\section*{Trap-assisted tunnelling through a Schottky barrier: the bound on the rate and the forward slope}

A trap inside a Schottky barrier splits one long tunnelling path into two shorter ones. The derivation below finds the largest steady rate that $n$ traps in a chain can carry, the trap depths that reach it, and the resulting slope of the forward characteristic.

\subsection*{Premises and conventions}

The diode is a metal on n-type silicon, and $q>0$ is the elementary charge. The distance $y$ is measured from the inner edge of the depletion layer ($y=0$) towards the metal ($y=W$). Energies are measured from the conduction band edge of the neutral semiconductor. Forward bias $V>0$ lowers the band bending to
\begin{equation}
E_b=q(V_{bi}-V)>0 ,\label{eb}
\end{equation}
where $V_{bi}$ is the built-in voltage. The premises are:
\begin{enumerate}
\item The donor density $N$ is uniform and fully ionised, the depletion edge is abrupt, and image force and trap charge are left out.
\item Electrons have one tunnelling mass $m$. The transmission of a barrier segment is the WKB exponential with unit prefactor.
\item Tunnelling is elastic, at energy zero. A trap takes part if its level has this energy, so its depth $u$ below the local band edge equals the local height of the barrier. The width of the trap is left out.
\item Each trap has one state, holding 0 or 1 electron. Successive hops are incoherent and link neighbours in the chain. A hop across segment $i$ has the rate $\nu T_i$ in either direction if the initial state is full and the final state empty, with one attempt rate $\nu$ for all segments.
\item Semiconductor and metal are reservoirs with fixed occupations $f_S$ and $f_M$ at energy zero.
\end{enumerate}

\subsection*{Step 1: transmission of a segment}

Poisson's equation with zero field and zero potential energy at $y=0$ gives the barrier
\begin{equation}
E_c(y)=\frac{q^2N}{2\varepsilon}\,y^2,\qquad W=\sqrt{\frac{2\varepsilon E_b}{q^2N}} ,\label{ec}
\end{equation}
where $\varepsilon$ is the permittivity and $W$ follows from $E_c(W)=E_b$. At energy zero the decay constant is
\begin{equation}
\kappa(y)=\frac{\sqrt{2mE_c(y)}}{\hbar}=\frac{y}{\hbar}\sqrt{\frac{mq^2N}{\varepsilon}} .
\end{equation}
Number the traps $i=1,\dots,n$ from the semiconductor to the metal, with depths $u_i=E_c(y_i)$. Add the end points $u_0=0$ and $u_{n+1}=E_b$. For the segment between $y_{i-1}$ and $y_i$,
\begin{equation}
2\int_{y_{i-1}}^{y_i}\kappa\,dy
=\frac{1}{\hbar}\sqrt{\frac{mq^2N}{\varepsilon}}\,\bigl(y_i^2-y_{i-1}^2\bigr)
=\frac{u_i-u_{i-1}}{E_{00}} ,
\end{equation}
where $y_i^2=2\varepsilon u_i/(q^2N)$ was inserted and
\begin{equation}
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .\label{e00}
\end{equation}
The segment transmissions and their product are therefore
\begin{equation}
T_i=e^{-(u_i-u_{i-1})/E_{00}},\qquad
\prod_{i=1}^{n+1}T_i=e^{-E_b/E_{00}}\equiv T .\label{prod}
\end{equation}
The product is the transmission $T$ of the whole barrier, wherever the traps sit. For one trap this reads $T_1T_2=T$.

\subsection*{Step 2: steady rate of a chain}

Let $n_i$ be the occupation number of trap $i$ and $f_i$ its mean. The mean net rate from trap $i-1$ to trap $i$ is
\begin{equation}
r=\nu T_i\,\bigl\langle n_{i-1}(1-n_i)-n_i(1-n_{i-1})\bigr\rangle
=\nu T_i\,(f_{i-1}-f_i) .\label{hop}
\end{equation}
The products $n_{i-1}n_i$ cancel, so correlations between neighbouring traps drop out. The same form holds at the two ends with $f_0=f_S$ and $f_{n+1}=f_M$.

In the steady state no mean occupation changes, so $r$ is the same for every segment. Dividing (\ref{hop}) by $\nu T_i$ and summing over $i$ makes the intermediate occupations cancel:
\begin{equation}
r\sum_{i=1}^{n+1}\frac{1}{\nu T_i}=f_S-f_M
\quad\Longrightarrow\quad
r=\frac{\nu\,(f_S-f_M)}{\sum_{i=1}^{n+1}1/T_i} .\label{series}
\end{equation}
The segments act like resistors in series. For one trap,
\begin{equation}
r=\nu\,(f_S-f_M)\,\frac{T_1T_2}{T_1+T_2} .\label{one}
\end{equation}

\subsection*{Step 3: the bound}

For one trap, use $T_1T_2=T$ and complete the square:
\begin{equation}
\frac{\sqrt{T}}{2}-\frac{T_1T_2}{T_1+T_2}
=\frac{\sqrt{T}\,\bigl(\sqrt{T_1}-\sqrt{T_2}\bigr)^2}{2\,(T_1+T_2)}\;\ge 0 .\label{square}
\end{equation}
Hence $T_1T_2/(T_1+T_2)\le\sqrt{T}/2$, with equality if and only if $T_1=T_2=\sqrt{T}$.

For $n$ traps, apply the inequality of arithmetic and geometric means to the positive numbers $1/T_i$, whose product is $1/T$:
\begin{equation}
\sum_{i=1}^{n+1}\frac{1}{T_i}\ \ge\ (n+1)\,T^{-1/(n+1)} .
\end{equation}
For forward bias, where $f_S>f_M$, equation (\ref{series}) then gives
\begin{equation}
r\ \le\ r_n=\nu\,(f_S-f_M)\,\frac{T^{1/(n+1)}}{n+1} .\label{bound}
\end{equation}
Equality requires all $T_i$ to be equal. By (\ref{prod}) the depths are then equally spaced, and (\ref{ec}) fixes the positions:
\begin{equation}
u_i=\frac{i\,E_b}{n+1},\qquad y_i=W\sqrt{\frac{i}{n+1}} .\label{opt}
\end{equation}
The best single trap has a depth of half the band bending. It lies at $y=W/\sqrt2$, closer to the metal than the middle of the layer. Setting $n=0$ in (\ref{bound}) gives direct tunnelling with the same attempt rate.

\subsection*{Step 4: why the traps must be spread in energy}

Take first a single trap level of fixed depth $u$. Bias changes $T_2=e^{-(E_b-u)/E_{00}}$ but leaves $T_1=e^{-u/E_{00}}$ alone. With the occupations held fixed, (\ref{one}) gives
\begin{equation}
\frac{d\ln r}{d(qV)}=\frac{1}{E_{00}}\,\frac{T_1}{T_1+T_2} .\label{fixed}
\end{equation}
This slope tends to $1/E_{00}$ for $T_1\gg T_2$ and to zero for $T_1\ll T_2$. It equals $1/(2E_{00})$ at the one bias where $T_1=T_2$.

To keep $T_1=T_2$ as the bias changes, the active depth must follow $E_b/2$. Suppose therefore that the traps are spread in depth, with a constant areal number $g$ of resonant traps per unit depth for $0<u<E_b$, independent of bias. Write $a=E_b/E_{00}$ and $z=(u-E_b/2)/E_{00}$. If each trap conducts on its own, the current density is
\begin{equation}
J=q\nu(f_S-f_M)\,g\int_0^{E_b}\!\frac{du}{e^{u/E_{00}}+e^{(E_b-u)/E_{00}}}
=q\nu(f_S-f_M)\,gE_{00}\,e^{-a/2}\int_{-a/2}^{a/2}\!\frac{dz}{2\cosh z} .
\end{equation}
The last integral equals $2\arctan[\tanh(a/4)]$. Since $da/d(qV)=-1/E_{00}$, the slope at fixed occupations is
\begin{equation}
\frac{d\ln J}{d(qV)}=\frac{1}{E_{00}}\left[\frac12-\frac{1}{4\cosh(a/2)\,\arctan[\tanh(a/4)]}\right] .\label{ens}
\end{equation}
For $a\to\infty$ the second term vanishes, and the slope energy becomes $2E_{00}$ without any trap having been selected by hand.

\subsection*{Step 5: slope energy of a chain}

For $n$ traps, suppose that the spread supplies at every bias the same areal number of independent chains with the depths (\ref{opt}), and that these carry the current. Then $J\propto r_n$. Define the slope energy $E_s$ by $1/E_s=d\ln J/d(qV)$. Inserting (\ref{eb}) and (\ref{prod}) into (\ref{bound}) gives
\begin{equation}
J\propto\frac{f_S-f_M}{n+1}\,\exp\!\left[-\frac{q(V_{bi}-V)}{(n+1)E_{00}}\right] .
\end{equation}
Let the Fermi level of the semiconductor lie $\zeta$ above its band edge. At temperature $\theta$,
\begin{equation}
f_S=\frac{1}{1+e^{-\zeta/k_B\theta}},\qquad
f_M=\frac{1}{1+e^{(qV-\zeta)/k_B\theta}} .\label{occ}
\end{equation}
Here $f_S$ does not depend on bias, while $df_M/d(qV)=-f_M(1-f_M)/k_B\theta$. Therefore
\begin{equation}
\frac{1}{E_s}=\frac{1}{(n+1)E_{00}}+\frac{f_M(1-f_M)}{k_B\theta\,(f_S-f_M)} .\label{slope}
\end{equation}
For $qV-\zeta\gg k_B\theta$ the occupation $f_M$ tends to zero, and the result is
\begin{equation}
E_s=(n+1)\,E_{00} .\label{final}
\end{equation}

\subsection*{Numerical illustration: a damaged silicon diode at 77 K}

Consider a model of an irradiated or implanted silicon Schottky diode at 77 K and a forward bias of 0.2 V. The assumed parameters are a donor density of 5 × 10¹⁸ cm$^{-3}$, a tunnelling mass of 0.3 free-electron masses, a built-in voltage of 0.7 V and a Fermi level 0.01 eV above the band edge. The relative permittivity is 11.7, a compiled value for 300 K (Ioffe Institute), which the model also uses at 77 K.

Equation (\ref{e00}) gives $E_{00}=$ 22.2 meV. The band bending is $E_b=$ 0.500 eV and the depletion width is $W=$ 11.4 nm. The whole barrier has $E_b/E_{00}=$ 22.6 and $T=$ 1.59 × 10⁻¹⁰.

The best single trap lies 0.250 eV below the local band edge, at $y=$ 8.04 nm, which is 3.33 nm from the metal. The best pair has depths of 0.167 eV and 0.333 eV.

From (\ref{occ}), $f_S=$ 0.819 and $f_M=$ 3.7 × 10⁻¹³. For $n=1$ the second term of (\ref{slope}) is 3.0 × 10⁻¹² times the first, so (\ref{final}) applies at this bias. The table lists the largest rate per chain from (\ref{bound}), the slope energy, and the bias increment $\Delta V=E_s\ln 10/q$ that raises the current tenfold.

\begin{center}
\begin{tabular}{cccc}
$n$ & $r_n/\nu$ & $E_s$ (meV) & $\Delta V$ (mV)\\
\hline
0 & 1.30 × 10⁻¹⁰ & 22.2 & 51.0\\
1 & 5.16 × 10⁻⁶ & 44.3 & 102\\
2 & 1.48 × 10⁻⁴ & 66.5 & 153
\end{tabular}
\end{center}

In this model one optimally placed trap raises the rate over direct tunnelling by a factor of 3.97 × 10⁴, and the best pair carries 28.7 times the rate of the best single trap. The price is a flatter characteristic: the bias needed per decade of current doubles with one trap and triples with two.

Each added trap lifts the largest rate and flattens its rise with bias, while a single trap of fixed depth touches the bound for $n=1$ at only one bias and then levels off. The curves show $r_n/\nu$ from (\ref{bound}) for $n=0$, 1 and 2, and $r/\nu$ from (\ref{one}) for a trap fixed at a depth of 0.250 eV, against the forward bias. The temperature of 77 K, the donor density of 5 × 10¹⁸ cm$^{-3}$ and the other diode parameters are those of the illustration.

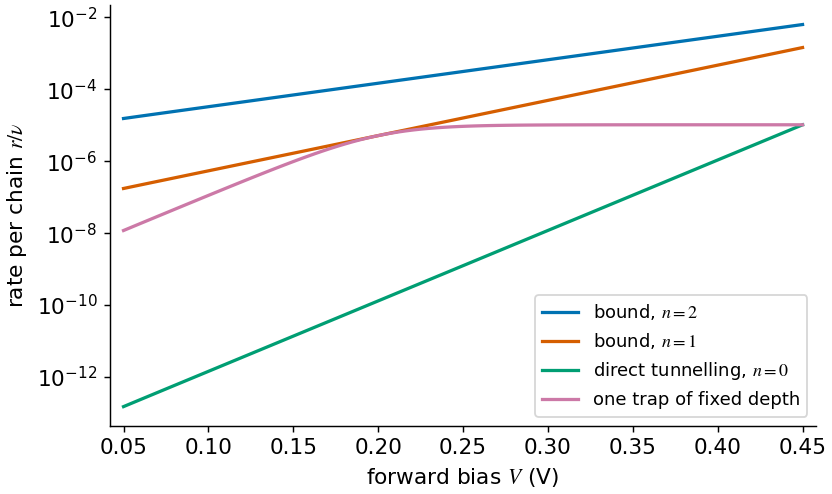

